# Rotation and birefringence together: a half-wave error in an AgGaS₂ plate

A plate of silver thiogallate, AgGaS₂, stands between crossed polarisers. Its wave normal lies along the crystal axis $[100]$. The plate is to pass all the light at the isotropic point, the wavelength at which the ordinary and extraordinary indices $n_o$ and $n_e$ are equal. The task is to find the smallest thickness that does this.

## Premises and conventions

The isotropic point is taken at $\lambda$ = 497 nm. The photon energy there is 2.49 eV, below the compiled band gap of 2.73 eV (Ghosh 2024). The model sets absorption and reflection at the faces to zero. It uses an assumed index $n_0$ = 2.7 at the isotropic point and an assumed gyration component $g_{11}$ = 0.004. Thicknesses and angles computed from these two parameters belong to the model.

Fields vary as $\exp[i(\mathbf k\cdot\mathbf r-\omega t)]$, with $\mathbf k=n\omega\mathbf s/c$ and $\mathbf s$ the unit wave normal. The crystal is non-magnetic and obeys

$$\mathbf D=\varepsilon_0\left(\varepsilon\mathbf E+iG\,\mathbf s\times\mathbf E\right),\qquad G=g_{ij}s_is_j,$$

where $\varepsilon$ is real and symmetric and $G$ is a real number, the same for both waves with a given $\mathbf s$.

**Which directions are active.** The gyration tensor is a symmetric axial tensor: an operation $R$ turns it into $\det(R)\,RgR^{T}$. AgGaS₂ has the chalcopyrite structure, with point group $\bar42m$. Let $X$ and $Y$ lie along the twofold axes and $Z$ along the $\bar4$ axis.

- The twofold rotation about $X$ requires $g_{12}=g_{13}=0$.
- The $\bar4$ operation requires $g_{22}=-g_{11}$, $g_{33}=0$ and $g_{23}=0$.

Hence

$$G=g_{11}(s_X^2-s_Y^2).$$

Light along $Z$ is not rotated, since $G=0$ there. Along $[100]$, which is $X$, $G=g_{11}$. At the isotropic point $n_o=n_e$ for this direction too, so the activity acts without linear birefringence.

**The normal equation.** Maxwell's equations for a plane wave give

$$\mathbf D=\varepsilon_0n^2\left[\mathbf E-\mathbf s(\mathbf s\cdot\mathbf E)\right].$$

Use right-handed axes 1, 2, 3 with axis 3 along $\mathbf s$. The third component of $\mathbf D$ vanishes, and the term in $G$ does not contribute to it, so

$$E_3=-\frac{\varepsilon_{13}E_1+\varepsilon_{23}E_2}{\varepsilon_{33}}.$$

Substitution leaves a real symmetric $2\times2$ matrix with elements $\varepsilon_{ij}-\varepsilon_{i3}\varepsilon_{j3}/\varepsilon_{33}$, plus the term in $G$. Turn axes 1 and 2 about $\mathbf s$ until the real part is diagonal. The term in $G$ keeps its form under this rotation. The diagonal elements are $n_1^2$ and $n_2^2$, the squared indices at $G=0$. Therefore

$$\begin{pmatrix}n_1^2&-iG\\ iG&n_2^2\end{pmatrix}\begin{pmatrix}E_1\\E_2\end{pmatrix}=n^2\begin{pmatrix}E_1\\E_2\end{pmatrix},$$

and the vanishing determinant gives

$$(n^2-n_1^2)(n^2-n_2^2)=G^2 .$$

For the plate, axis 1 is $Y$, axis 2 is $Z$, and $n_1=n_o$, $n_2=n_e$. The first polariser passes axis 1 and the second passes axis 2.

## A wrong attempt

**The result of this section is wrong.** The error sits in one of the numbered lines.

1. At the isotropic point $n_1=n_2=n_0$, and the normal equation gives $n_\pm^2=n_0^2\pm G$.

2. The two normal waves are circular, with $(E_1,E_2)\propto(1,i)$ for $n_+$ and $(1,-i)$ for $n_-$.

3. The difference of the squares is $n_+^2-n_-^2=2G$. With $n_++n_-$ set to $2n_0$, it follows that $n_+-n_-=G/n_0$.

4. Over a thickness $L$ the two waves acquire the phase difference
$$\delta=\frac{2\pi L}{\lambda}(n_+-n_-)=\frac{2\pi GL}{\lambda n_0}.$$

5. The plane of polarisation turns by this phase difference, so the rotatory power is
$$\rho_{\text{wrong}}=\frac{\delta}{L}=\frac{2\pi G}{\lambda n_0}.$$

6. Full transmission through crossed polarisers needs a rotation of $\pi/2$, hence
$$L_{\text{wrong}}=\frac{\lambda n_0}{4G}.$$

With the model's parameters this gives a rotatory power of 1070 degrees per millimetre and a plate 0.0839 mm thick. Both values are wrong.

## The symptom

A plate with $\delta=\pi$ tests line 5 without any material parameter. According to that line, the plane turns by $\pi$. A linear polarisation turned by half a turn lies along its old direction, so the light should leave polarised along axis 1, and the second polariser should block it.

Now add the waves directly. The input along axis 1 is

$$\begin{pmatrix}1\\0\end{pmatrix}=\frac12\begin{pmatrix}1\\i\end{pmatrix}+\frac12\begin{pmatrix}1\\-i\end{pmatrix}.$$

A phase difference of $\pi$ reverses the sign of one wave relative to the other. Apart from a common phase, the output is

$$\frac12\begin{pmatrix}1\\i\end{pmatrix}-\frac12\begin{pmatrix}1\\-i\end{pmatrix}=\begin{pmatrix}0\\i\end{pmatrix}.$$

This field lies along axis 2, and the second polariser passes all of it. Line 5 predicts darkness where superposition gives full transmission.

## The faulty line

Lines 1 to 4 stand. Line 5 equates two different angles: the phase between two circular waves, and the direction of their sum.

Let the waves have phases $\varphi_+$ and $\varphi_-$ at the exit face. The real field of the first wave points at the angle $\omega t-\varphi_+$, counted from axis 1 towards axis 2. The field of the second turns the other way and points at $-(\omega t-\varphi_-)$. The two vectors have equal length, so their sum lies along the line that bisects them. The angle of that line is

$$\frac{(\omega t-\varphi_+)-(\omega t-\varphi_-)}{2}=-\frac{\varphi_+-\varphi_-}{2}=-\frac{\delta}{2}.$$

The time has dropped out, so the light is linearly polarised. The phase difference enters with the factor $1/2$ that line 5 lacks.

## The mended derivation

### Rotation at the isotropic point

Give the two circular waves the phases $+\delta/2$ and $-\delta/2$ about their common mean. The output is

$$\frac{e^{i\delta/2}}2\begin{pmatrix}1\\i\end{pmatrix}+\frac{e^{-i\delta/2}}2\begin{pmatrix}1\\-i\end{pmatrix}=\begin{pmatrix}\cos(\delta/2)\\-\sin(\delta/2)\end{pmatrix}.$$

Both components are real, and the plane has turned by $\delta/2$ from axis 1 away from axis 2. For an observer who faces the oncoming light, this is clockwise when $G>0$. With clockwise rotation counted positive, the rotatory power is

$$\rho=\frac{\delta}{2L}=\frac{\pi(n_+-n_-)}{\lambda}=\frac{\pi G}{\lambda n_0}.$$

The condition $\rho L=\pi/2$ now gives

$$L=\frac{\lambda n_0}{2G}.$$

At this thickness $\delta=\pi$: the plate is a half-wave plate for circular waves.

### Normal waves away from the isotropic point

When $n_1\ne n_2$, linear birefringence and activity act together. The roots of the normal equation are

$$n_\pm^2=\frac{n_1^2+n_2^2}{2}\pm\sqrt{\left(\frac{n_1^2-n_2^2}{2}\right)^2+G^2}.$$

Subtract the two roots and divide by $n_++n_-=2\bar n$. With $\Delta n_{\text{lin}}=n_1-n_2$ and $n_1+n_2=2n_0$,

$$\Delta n=n_+-n_-=\sqrt{\left(\frac{n_0}{\bar n}\right)^2\Delta n_{\text{lin}}^2+\left(\frac{G}{\bar n}\right)^2}.$$

Setting $\bar n=n_0$ gives the working form

$$\Delta n=\sqrt{\Delta n_{\text{lin}}^2+\left(\frac{G}{n_0}\right)^2}.$$

The linear and circular birefringences add as the sides of a right triangle.

For the polarisations, take $n_1\ge n_2$ and $G>0$, and try

$$\mathbf e_+=\begin{pmatrix}\cos\chi\\i\sin\chi\end{pmatrix},\qquad \mathbf e_-=\begin{pmatrix}i\sin\chi\\\cos\chi\end{pmatrix}.$$

The first row of the matrix equation for $\mathbf e_+$ requires $n_+^2=n_1^2+G\tan\chi$. The second requires $n_+^2=n_2^2+G\cot\chi$. They agree when $G(\cot\chi-\tan\chi)=n_1^2-n_2^2$. Since $\cot\chi-\tan\chi=2\cot2\chi$,

$$\tan2\chi=\frac{2G}{n_1^2-n_2^2},\qquad 0<\chi\le\frac{\pi}{4}.$$

The same angle makes $\mathbf e_-$ a solution, with $n_-^2=n_2^2-G\tan\chi$.

Each wave is an ellipse with axis ratio $\tan\chi$. For $\chi<\pi/4$ the long axis of $\mathbf e_+$ lies along axis 1 and that of $\mathbf e_-$ along axis 2. The ellipses are traversed in opposite senses, and $\mathbf e_+^\dagger\mathbf e_-=0$. The transverse part of $\mathbf E$ is parallel to $\mathbf D$, so the vectors $\mathbf D$ of the two waves are orthogonal as well.

Two limits check the result. For $G\to0$, $\chi\to0$ and the waves become linear. For $n_1\to n_2$, $\chi\to\pi/4$ and they become the circular waves used above.

### Transmission between crossed polarisers

The input along axis 1 has the amplitude $\cos\chi$ in $\mathbf e_+$ and $-i\sin\chi$ in $\mathbf e_-$. The output component along axis 2 is therefore

$$E_2=i\sin\chi\cos\chi\left(e^{i\varphi_+}-e^{i\varphi_-}\right).$$

Its squared magnitude is the transmitted fraction

$$T=\sin^2(2\chi)\,\sin^2\!\left(\frac{\pi L\,\Delta n}{\lambda}\right).$$

The argument of the second sine is half the phase difference, $\delta/2$. At the isotropic point $\sin2\chi=1$ and $T=\sin^2(\rho L)$, in agreement with a plane turned by $\rho L$.

## The size of the error

### The plate at the isotropic point

| Quantity | Wrong | Mended |
|---|---:|---:|
| Rotatory power, degrees per mm | 1070 | 537 |
| Thickness, mm | 0.0839 | 0.168 |
| True rotation in that plate, degrees | 45.0 | 90.0 |
| Transmission between crossed polarisers | 0.500 | 1.00 |

The wrong rotatory power is twice the right one, and the wrong plate is half as thick as it should be. It turns the plane by $\pi/4$ and loses half the light at the second polariser.

### The same plates with some linear birefringence

The next table keeps $\lambda$, $n_0$ and $G$ fixed and gives $\Delta n_{\text{lin}}$ a series of assumed values. The last two columns hold the transmission of the mended plate and of the wrong one.

| $\Delta n_{\text{lin}}$ | $\Delta n$ | $\chi$, degrees | $T$, mended | $T$, wrong plate |
|---:|---:|---:|---:|---:|
| 0 | 0.00148 | 45.0 | 1.00 | 0.500 |
| 0.001 | 0.00179 | 28.0 | 0.617 | 0.453 |
| 0.002 | 0.00249 | 18.3 | 0.0822 | 0.332 |
| 0.004 | 0.00427 | 10.2 | 0.116 | 0.0717 |

In the third row the wrong plate passes more light than the mended one. As a filter it thus fails twice: it passes less at the isotropic point, and it blocks less at this value of the linear birefringence.

The transmitted fraction $T$ is plotted against $\Delta n_{\text{lin}}$ for the mended plate, 0.168 mm thick, and the wrong one, 0.0839 mm thick, with $\lambda$ = 497 nm, $n_0$ = 2.7 and $G$ = 0.004 held fixed. The mended plate starts at full transmission and falls to zero near $\Delta n_{\text{lin}}$ = 0.0026, while the wrong plate starts at one half and falls more slowly. Between the two crossings, near 0.0013 and 0.0037, the wrong plate passes more light.

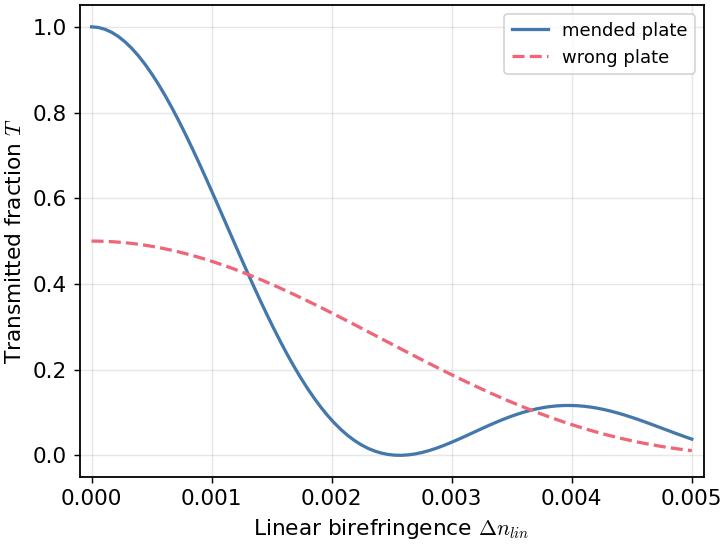

### Extracting $G$ from a measured rotation

The slip also works backwards. Suppose a $[100]$ plate 0.05 mm thick turns the plane clockwise by 27 degrees at the isotropic point. This is a made-up reading, and the rotation is known to be less than half a turn. With the angle $\psi$ in radians, the mended relation gives

$$G=\frac{\lambda n_0\psi}{\pi L},$$

which is 0.00403. Equating $\psi$ with $\delta$ gives 0.00201, half as much.

The error then spreads into the elliptical waves, with a different factor. At $\Delta n_{\text{lin}}$ = 0.001:

- The ellipticity angle $\chi$ is 28.1 degrees with the right $G$ and 18.4 degrees with the wrong one.
- The total birefringence $\Delta n$ is 0.00180 with the right $G$ and 0.00125 with the wrong one.

The wrong $\chi$ is more than half the right one. The factor 2 in $G$ passes through an arctangent in $\chi$ and through a root of a sum of squares in $\Delta n$. Doubling the final $\chi$ or $\Delta n$ therefore does not repair them; the correction belongs in $G$.

## A problem with its solution

**Problem.** A second plate is cut with its normal in the $XY$ plane, at an angle $\phi=\pi/6$ from $X$. How thick must it be to turn the plane by $\pi/2$ at the isotropic point? What happens at $\phi=\pi/4$?

**Solution.** With $s_X=\cos\phi$ and $s_Y=\sin\phi$,

$$G=g_{11}(\cos^2\phi-\sin^2\phi)=g_{11}\cos2\phi.$$

At $\phi=\pi/6$ this is $g_{11}/2$. The thickness $L=\lambda n_0/(2G)$ doubles to 0.335 mm. This factor 2 comes from the direction of the wave normal, while the factor 2 between $\delta$ and the rotation angle is already contained in the formula for $L$. At $\phi=\pi/4$ the activity vanishes. Since $n_1=n_2$ as well, the plate leaves the polarisation unchanged at every thickness, and the crossed polarisers stay dark.